# Solution key: Weinhold geometry and thermodynamic stability

**Question.** A homogeneous body of fixed amount $N$ is described by its entropy $S$ and volume $V$.

(a) Use the second derivatives of $U(S,V)$ as scalar products. Derive

$$\cos^2\theta=\frac{TV\alpha^2}{C_P\kappa_T}=1-\frac{C_V}{C_P}$$

for the angle $\theta$ between the vectors $|S\rangle$ and $|V\rangle$, and show that stability takes the form of a Schwarz inequality. Interpret the Gibbs–Duhem relation.

(b) Derive the same results from fluctuations at fixed temperature and pressure.

(c) Find where the two vectors are orthogonal in a model semiconductor crystal.

(d) State what each derivation assumes.

## Conventions

$C_V=T(\partial S/\partial T)_V$ and $C_P=T(\partial S/\partial T)_P$ are heat capacities of the whole body. Further,

$$\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\qquad \kappa_T=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T,\qquad \kappa_S=-\frac1V\left(\frac{\partial V}{\partial P}\right)_S .$$

From $dU=T\,dS-P\,dV$, the variable conjugate to $V$ is $\Pi=-P$. Write $X=(S,V)$ and $y=(T,\Pi)$, so that $y_i=\partial U/\partial X_i$. Subscripts on $U$ denote derivatives with respect to the $X_i$.

## (a) First derivation: geometry of the energy surface

**Step 1. Stability supplies a scalar product. [3 marks]** Divide the body into two separate equal pieces that can exchange entropy and volume. Move $\delta X=(\delta S,\delta V)$ from one piece to the other. The first-order energy changes cancel. Since $U$ is homogeneous of degree one in $(S,V,N)$, the second derivatives for a half-size piece are $2U_{ij}$. The two pieces together therefore change their energy, to second order, by

$$\delta^2U=2\cdot\tfrac12\sum_{ij}2U_{ij}\,\delta X_i\,\delta X_j=2\sum_{ij}U_{ij}\,\delta X_i\,\delta X_j .$$

At fixed total entropy and volume, equilibrium is a minimum of energy. Take the state to be strictly stable, so that $\delta^2U>0$ for every nonzero $\delta X$. Then the matrix $U_{ij}$ is positive definite, and

$$\langle y_i|y_j\rangle=U_{ij}=\frac{\partial y_i}{\partial X_j}$$

defines a scalar product on the plane spanned by $|T\rangle$ and $|\Pi\rangle$. Its diagonal elements are

$$\langle T|T\rangle=\left(\frac{\partial T}{\partial S}\right)_V=\frac{T}{C_V},\qquad \langle\Pi|\Pi\rangle=-\left(\frac{\partial P}{\partial V}\right)_S=\frac1{V\kappa_S}.$$

Both are positive, hence $C_V>0$ and $\kappa_S>0$. With $|P\rangle=-|\Pi\rangle$, also $\langle P|P\rangle=1/(V\kappa_S)$.

**Step 2. The conjugate basis. [3 marks]** A positive definite matrix is invertible, so $S$ and $V$ are locally functions of $T$ and $\Pi$. Assign to each $X_i$ the vector with the coefficients of its differential:

$$|X_i\rangle=\sum_k\frac{\partial X_i}{\partial y_k}\,|y_k\rangle .$$

The chain rule gives

$$\langle X_i|y_j\rangle=\sum_k\frac{\partial X_i}{\partial y_k}\frac{\partial y_k}{\partial X_j}=\delta_{ij}.$$

Thus $|S\rangle,|V\rangle$ is the basis conjugate to $|T\rangle,|\Pi\rangle$. Applying the definition once more,

$$\langle X_i|X_j\rangle=\sum_k\frac{\partial X_j}{\partial y_k}\langle X_i|y_k\rangle=\frac{\partial X_j}{\partial y_i}.$$

The elements are

$$\langle S|S\rangle=\frac{C_P}{T},\qquad \langle V|V\rangle=V\kappa_T,\qquad \langle S|V\rangle=\left(\frac{\partial V}{\partial T}\right)_P=V\alpha .$$

If $P$ replaces $\Pi$ as the second intensive variable, its conjugate vector is $-|V\rangle$, and the mixed product becomes $-V\alpha$.

**Step 3. Schwarz inequality. [2 marks]** The vectors $|S\rangle$ and $|V\rangle$ form a basis and are linearly independent. The Schwarz inequality is then strict:

$$\langle S|V\rangle^2<\langle S|S\rangle\langle V|V\rangle\quad\Longrightarrow\quad TV\alpha^2<C_P\kappa_T .$$

Conversely, a symmetric two-by-two matrix is positive definite when its diagonal elements are positive and its determinant is positive. Therefore $C_P>0$, $\kappa_T>0$ and the strict inequality together make the matrix $\langle X_i|X_j\rangle$ positive definite. Its inverse $U_{ij}$ is then positive definite too. These three conditions are equivalent to strict stability at fixed $N$.

**Step 4. The angle. [3 marks]** From $\langle T|V\rangle=0$ and $\langle T|S\rangle=1$, resolve $|S\rangle$ along the orthogonal directions $|T\rangle$ and $|V\rangle$. Pythagoras' theorem gives

$$\langle S|S\rangle=\frac{\langle S|T\rangle^2}{\langle T|T\rangle}+\frac{\langle S|V\rangle^2}{\langle V|V\rangle}
\quad\Longrightarrow\quad
\frac{C_P}{T}=\frac{C_V}{T}+\frac{V\alpha^2}{\kappa_T}.$$

Division by $C_P/T$ yields

$$\boxed{\cos^2\theta=\frac{\langle S|V\rangle^2}{\langle S|S\rangle\langle V|V\rangle}=\frac{TV\alpha^2}{C_P\kappa_T}=1-\frac{C_V}{C_P}}$$

Resolving $|V\rangle$ along the orthogonal directions $|\Pi\rangle$ and $|S\rangle$ gives in the same way

$$V\kappa_T=V\kappa_S+\frac{TV^2\alpha^2}{C_P},\qquad \frac{\kappa_S}{\kappa_T}=\frac{C_V}{C_P}=\sin^2\theta .$$

**Step 5. Gibbs–Duhem as linear dependence. [2 marks]** Now let $N$ vary and add $|\mu\rangle$, with $\mu=\partial U/\partial N$. The intensive variables are homogeneous of degree zero, so Euler's theorem gives $\sum_jU_{ij}X_j=0$ for $X=(S,V,N)$. The combination

$$|g\rangle=S|T\rangle+V|\Pi\rangle+N|\mu\rangle$$

therefore has zero product with each of the three vectors and with itself. Identify vectors of zero length with the zero vector. Then

$$S|T\rangle-V|P\rangle+N|\mu\rangle=0,$$

which is the vector form of $S\,dT-V\,dP+N\,d\mu=0$. The vector $|\mu\rangle$ lies in the plane of $|T\rangle$ and $|P\rangle$.

## (b) Second derivation: correlated fluctuations

**Step 1. Ensemble. [2 marks]** Let the body, at fixed $N$, exchange energy and volume with surroundings at $T$ and $P$. Its joint states $i$ have energy $E_i$ and volume $v_i$, and the list of states does not depend on $T$ or $P$. With $h_i=E_i+Pv_i$ and Boltzmann's constant $k$,

$$p_i=\frac{e^{-h_i/kT}}{Y},\qquad Y=\sum_i e^{-h_i/kT}.$$

Let $H$ and $V$ be the means of $h$ and $v$. The entropy $-k\sum_i p_i\ln p_i$ is

$$S=k\ln Y+\frac HT .$$

**Step 2. Responses are covariances. [4 marks]** Differentiating the weights gives $(\partial\ln Y/\partial T)_P=H/kT^2$ and $(\partial\ln Y/\partial P)_T=-V/kT$. For the means,

$$\left(\frac{\partial H}{\partial T}\right)_P=\frac{\mathrm{Var}(h)}{kT^2},\qquad
\left(\frac{\partial H}{\partial P}\right)_T=V-\frac{\mathrm{Cov}(h,v)}{kT},$$

$$\left(\frac{\partial V}{\partial T}\right)_P=\frac{\mathrm{Cov}(h,v)}{kT^2},\qquad
\left(\frac{\partial V}{\partial P}\right)_T=-\frac{\mathrm{Var}(v)}{kT}.$$

The isolated $V$ in the second formula comes from the explicit pressure in $h_i$. Inserting these derivatives into $S$, the terms in $H/T^2$ and $V/T$ cancel:

$$\left(\frac{\partial S}{\partial T}\right)_P=\frac{\mathrm{Var}(h)}{kT^3},\qquad
\left(\frac{\partial S}{\partial P}\right)_T=-\frac{\mathrm{Cov}(h,v)}{kT^2}.$$

Define the fluctuations $\sigma=(h-H)/T$ and $\nu=v-V$, with scalar product $\langle A|B\rangle=\overline{AB}/kT$, where the bar is the ensemble mean. Then

$$\langle\sigma|\sigma\rangle=\frac{C_P}{T},\qquad \langle\nu|\nu\rangle=V\kappa_T,\qquad \langle\sigma|\nu\rangle=V\alpha .$$

Thus $\sigma$ and $\nu$ reproduce the products of $|S\rangle$ and $|V\rangle$, and $\cos\theta$ is the correlation coefficient of $h$ and $v$.

**Step 3. Inequality from a mean square. [2 marks]** Suppose that $v$ is not constant over the states and that $h-xv$ is not constant for any number $x$. Then $\kappa_T>0$, and $\sigma-x\nu$ has positive mean square for every real $x$:

$$0<\frac{C_P}{T}-2xV\alpha+x^2V\kappa_T .$$

The right side is smallest at $x=\alpha/\kappa_T$, which gives

$$0<\frac{C_P}{T}-\frac{V\alpha^2}{\kappa_T},\qquad\text{so}\qquad TV\alpha^2<C_P\kappa_T .$$

**Step 4. Meaning of the minimum. [3 marks]** The responses of step 2 read

$$dS=\frac{C_P}{T}dT-V\alpha\,dP,\qquad dV=V\alpha\,dT-V\kappa_T\,dP .$$

At constant volume, $dP=(\alpha/\kappa_T)\,dT$. Hence

$$\frac{C_V}{T}=\left(\frac{\partial S}{\partial T}\right)_V=\frac{C_P}{T}-\frac{V\alpha^2}{\kappa_T}.$$

This is the minimum found in step 3. Multiplication by $T/C_P$ and rearrangement give again

$$\boxed{\cos^2\theta=\frac{TV\alpha^2}{C_P\kappa_T}=1-\frac{C_V}{C_P}}$$

At constant entropy, $dT=(TV\alpha/C_P)\,dP$, and therefore $V\kappa_S=V\kappa_T-TV^2\alpha^2/C_P$.

**Step 5. The intensive vectors and Gibbs–Duhem. [3 marks]** The combinations

$$\tau=\frac{T}{C_V}\left(\sigma-\frac{\alpha}{\kappa_T}\nu\right),\qquad
\pi=\frac{1}{V\kappa_S}\left(\nu-\frac{TV\alpha}{C_P}\sigma\right)$$

satisfy $\langle\tau|\sigma\rangle=\langle\pi|\nu\rangle=1$ and $\langle\tau|\nu\rangle=\langle\pi|\sigma\rangle=0$. They represent $|T\rangle$ and $|\Pi\rangle$, with $\langle\tau|\tau\rangle=T/C_V$ and $\langle\pi|\pi\rangle=1/(V\kappa_S)$.

The potential $G=-kT\ln Y$ obeys $dG=-S\,dT+V\,dP$ at fixed $N$. If it is extensive, $G=N\mu(T,P)$, and division by $N$ gives $N\,d\mu=-S\,dT+V\,dP$. Replacing $dT$ by $\tau$ and $dP$ by $-\pi$ assigns to $\mu$ the vector $-(S\tau+V\pi)/N$, which is the linear dependence found in (a).

## (c) Orthogonal vectors in a model semiconductor crystal

Consider a cubic model crystal under hydrostatic pressure, with the assumed Gibbs energy

$$G(T,P)=-cT\left[\ln\frac{T}{T_r}-1\right]+V_0P\left[1+\frac a2(T-T_0)^2\right]-\frac{V_0\kappa_0P^2}{2}.$$

The reference temperature $T_r$ drops out of all second derivatives. The assumed parameters are $V_0$ = 1 cm³, $c$ = 1 J/K, $\kappa_0$ = 0.01 GPa⁻¹, $a$ = 5 × 10⁻⁸ K⁻² and $T_0$ = 120 K.

**Responses. [2 marks]** Differentiation gives

$$V=V_0\left[1+\tfrac a2(T-T_0)^2-\kappa_0P\right],\qquad V\alpha=V_0a(T-T_0),$$

$$V\kappa_T=V_0\kappa_0,\qquad C_P=c-TV_0aP .$$

At $P=0$ this becomes $C_P=c$, and

$$\cos\theta=a(T-T_0)\sqrt{\frac{TV_0}{c\,\kappa_0}} .$$

**Evaluation at zero pressure. [2 marks]**

| $T$ (K) | $V\alpha$ (mm³/K) | $\cos\theta$ | $\theta$ (degrees) | $C_P-C_V$ (mJ/K) |
|---|---|---|---|---|
| 80 | −0.00200 | −0.00566 | 90.32 | 0.0320 |
| 120 | 0 | 0 | 90.00 | 0 |
| 300 | 0.00900 | 0.0493 | 87.17 | 2.43 |

**Interpretation. [2 marks]** Since $a>0$, the volume at zero pressure has its minimum at $T_0$. There $\alpha=0$ and $|S\rangle$ is orthogonal to $|V\rangle$. Consequently $C_P=C_V$ and $\kappa_T=\kappa_S$, while $|S\rangle$ is parallel to $|T\rangle$ and $|V\rangle$ to $|\Pi\rangle$. Below $T_0$ the angle is obtuse and above $T_0$ it is acute, but $C_P-C_V$ is positive on both sides because it contains $\alpha^2$. Orthogonality is compatible with strict stability: the Schwarz inequality reduces to $0<C_P\kappa_T$.

The angle $\theta$ crosses from obtuse to acute at $T_0$ = 120 K, where the two vectors are orthogonal. The figure shows $\theta$ against temperature at $P=0$, with $V_0$, $c$, $\kappa_0$, $a$ and $T_0$ fixed at the assumed values above.

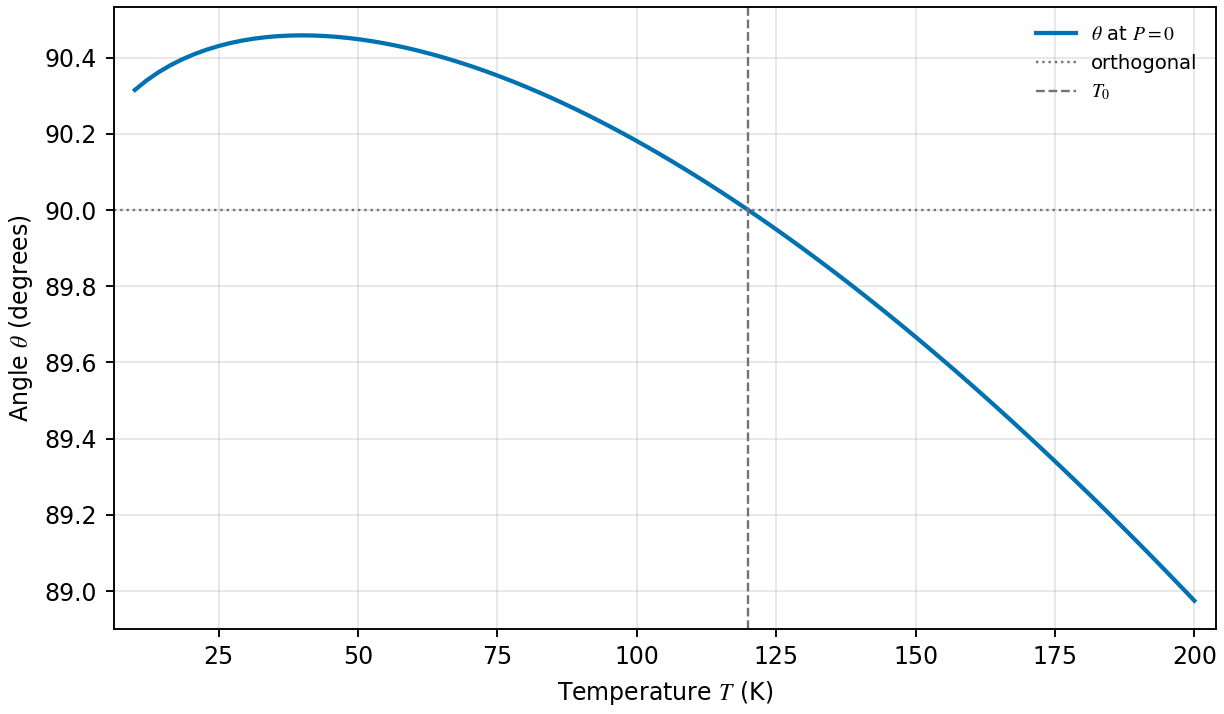

## (d) What each derivation assumes

**Geometric route. [2 marks]**

- $S$, $V$ and $N$ determine the state; a crystal is under hydrostatic pressure and carries no shear.
- $U$ is twice continuously differentiable and homogeneous of degree one, so surface energy is excluded.
- Equilibrium minimises energy at fixed total entropy and volume, and the minimum is strict at second order. Stability is a premise here, and the scalar product rests on it.

**Fluctuation route. [2 marks]**

- The states follow the isothermal–isobaric distribution at $T>0$. Their list is independent of $T$ and $P$, and the sums converge and may be differentiated term by term.
- The means of energy and volume, with the entropy $-k\sum_i p_i\ln p_i$, are the thermodynamic quantities.
- The volume is not constant over the states, and neither is $h-xv$ for any $x$. The inequality then follows from positive mean squares, without a separate stability postulate.
- Extensivity enters through the Gibbs–Duhem relation alone.